# Remark on the cause of the faster growth in curve A

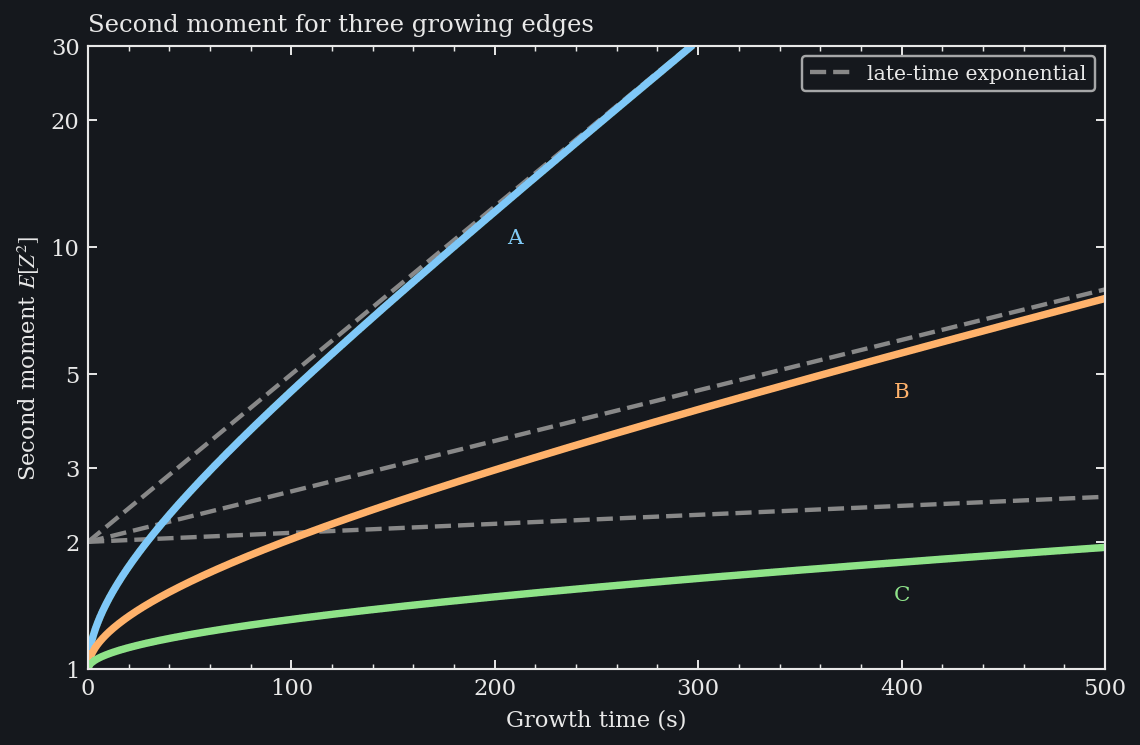

The conclusion at issue is that the second moment of edge A grows faster than that of edge B because A's speed of advance depends differently on direction. The figure alone does not support this. It fixes one number per edge, while three properties of the edge enter that number.

The curves are calculated from the Kardar–Parisi–Zhang equation for the height $h$ of a growing front that starts flat:

$$\frac{\partial h}{\partial t}=\nu\frac{\partial^2 h}{\partial x^2}+\frac{\lambda}{2}\left(\frac{\partial h}{\partial x}\right)^2+\text{noise of strength } D.$$

Here $\nu$ measures how quickly bumps are smoothed, and $\lambda$ how much faster a sloping piece of edge advances. The plotted variable $Z$ is $e^{\lambda h/2\nu}$ divided by its mean, so places that are far ahead weigh heavily in $E[Z^2]$, the average of $Z^2$.

**What the figure does fix.** Follow the horizontal level 2 and read the times at which the solid curves A and B reach it. Divide B's time by A's. Repeat at level 5. Within reading accuracy the two ratios agree: B is curve A stretched along the time axis. Call the stretch factor $r$. It is the ratio of the two edges' natural time units, which the equation gives as

$$T=\frac{32\,\nu^5}{\lambda^4D^2}.$$

**What it leaves open.** Your value of $r$ can be explained in several ways:

- If only $\lambda$ differs, A's is larger by the factor $r^{1/4}$. You should find an excess of roughly 35 %.
- If only $\nu$ differs, A's is smaller by the factor $r^{1/5}$, a reduction of roughly one fifth.
- If only $D$ differs, A's is larger by the factor $\sqrt r$, which is not far from a doubling.

All three produce the same blue curve, and so do countless mixtures. More points or a longer run would not help, because the whole curve depends on time only through $t/T$. The dashed lines add nothing either, since their slopes are set by the same $T$.

In the calculation, the first explanation holds because it was put in: $\nu$ and $D$ were kept equal for all three edges. The speed was given a sixfold variation with edge angle $\theta$, $v(1+\varepsilon\cos 6\theta)$, with $\varepsilon=-1\,\%$ for A and zero for B. So small a variation matters because $\lambda$ is the speed plus its second derivative with respect to angle. Differentiating $\cos 6\theta$ twice brings down a factor of $-36$, so at $\theta=0$

$$\lambda=v(1-36\varepsilon+\varepsilon)=v(1-35\varepsilon).$$

One per cent in speed becomes 35 per cent in $\lambda$.

**What would be needed.** The direct test is to measure $\lambda$ separately, by growing each edge with a slight overall tilt. A mean slope $s$ raises the average speed along the $h$ direction by $\lambda s^2/2$. The inputs are rough values for a graphene edge on copper, meant to show magnitudes and not to predict a real edge; they give B $\lambda=10$ nm/s. With $s=0.1$, B should therefore gain

$$\tfrac12\times10\times0.1^2\times500=25\text{ nm}$$

in 500 s over an untilted B edge. For A, the gain over its own untilted edge should be about 34 nm if $\lambda$ is responsible, but again 25 nm if the cause lies in $\nu$ or $D$ alone. The total advance is about 5000 nm, so the comparison needs long edges, over which the random bumps average out, and speeds known to better than one part in a thousand.

The same reading gives an estimate for edge C. It does not reach level 2 within the plot, so use 1.5 and divide C's time by B's. The fourth root tells you how many times smaller C's $\lambda$ must be if nothing else differs; it should come out near 1.5. That "if" belongs in the stated conclusion until the tilt measurement has been made.